# A layer of electrons and a layer of falling water

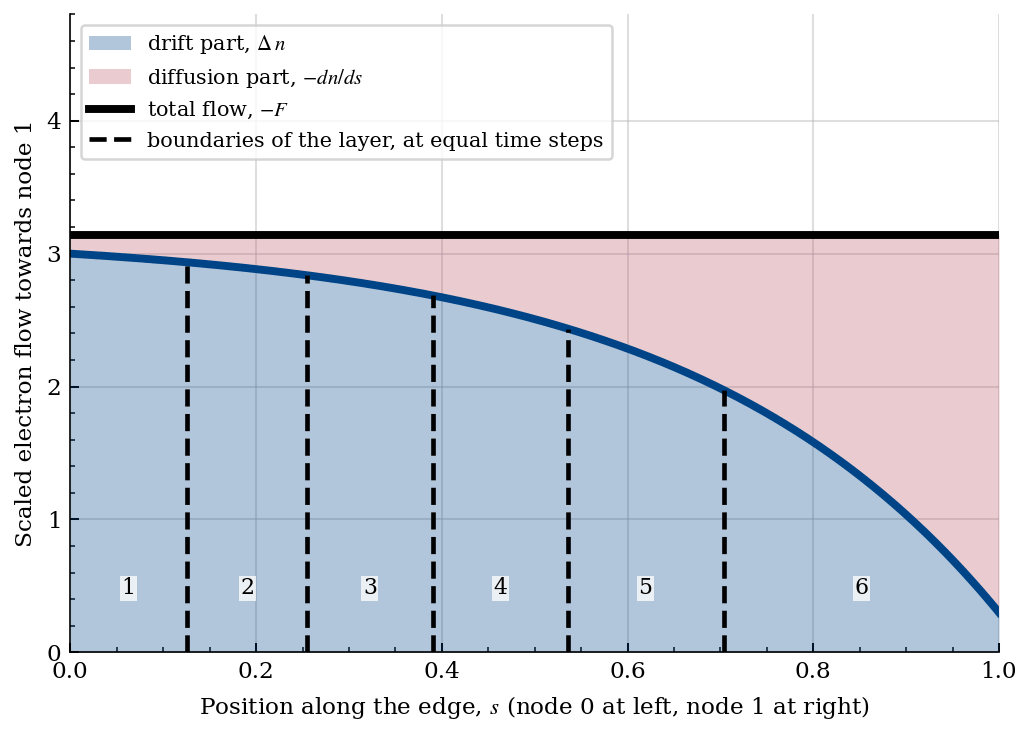

Mark a thin layer of water as it leaves a tap. Gravity speeds it up, so it stretches lengthwise and the stream narrows. The same volume still passes every height each second.

Now mark a layer of electrons in strip 1. This model semiconductor has a steady current, a uniform electric field and no loss of electrons on the way. The electron density $n$ is held at 1 on the left and 0.1 on the right, in scaled units. After each equal time step, the layer fills the next strip.

**What carries over.** The black line is flat: the same flow passes every position $s$. The layer stretches too. Strip 1 is about 0.13 wide and strip 6 about 0.30, so the layer's average speed across strip 6 is about $0.30/0.13\approx2.3$ times that across strip 1. The blue areas of all six strips are equal, because blue height is proportional to density and each strip holds the same number of electrons.

**What changes.** Water keeps its density and its stream narrows. The electron layer keeps its cross-section and thins out in density. Nor does the field speed it up: in a uniform field, the drift speed is the same everywhere. The extra speed comes from diffusion, the net spread of randomly moving electrons from crowded to emptier regions.

Flow is density times speed, so black height divided by blue height tells you how many times faster than pure drift the layer moves. At the right edge this is $3.1/0.3\approx10$.

Find where the blue curve is half as high as the black line. There diffusion carries as much as drift, and the layer moves at twice the drift speed. Check which strip this point lies in: in all the strips before it, drift carries the larger share.

One more difference: single electrons wander in and out of the layer. Its boundaries follow the average flow, not particular electrons.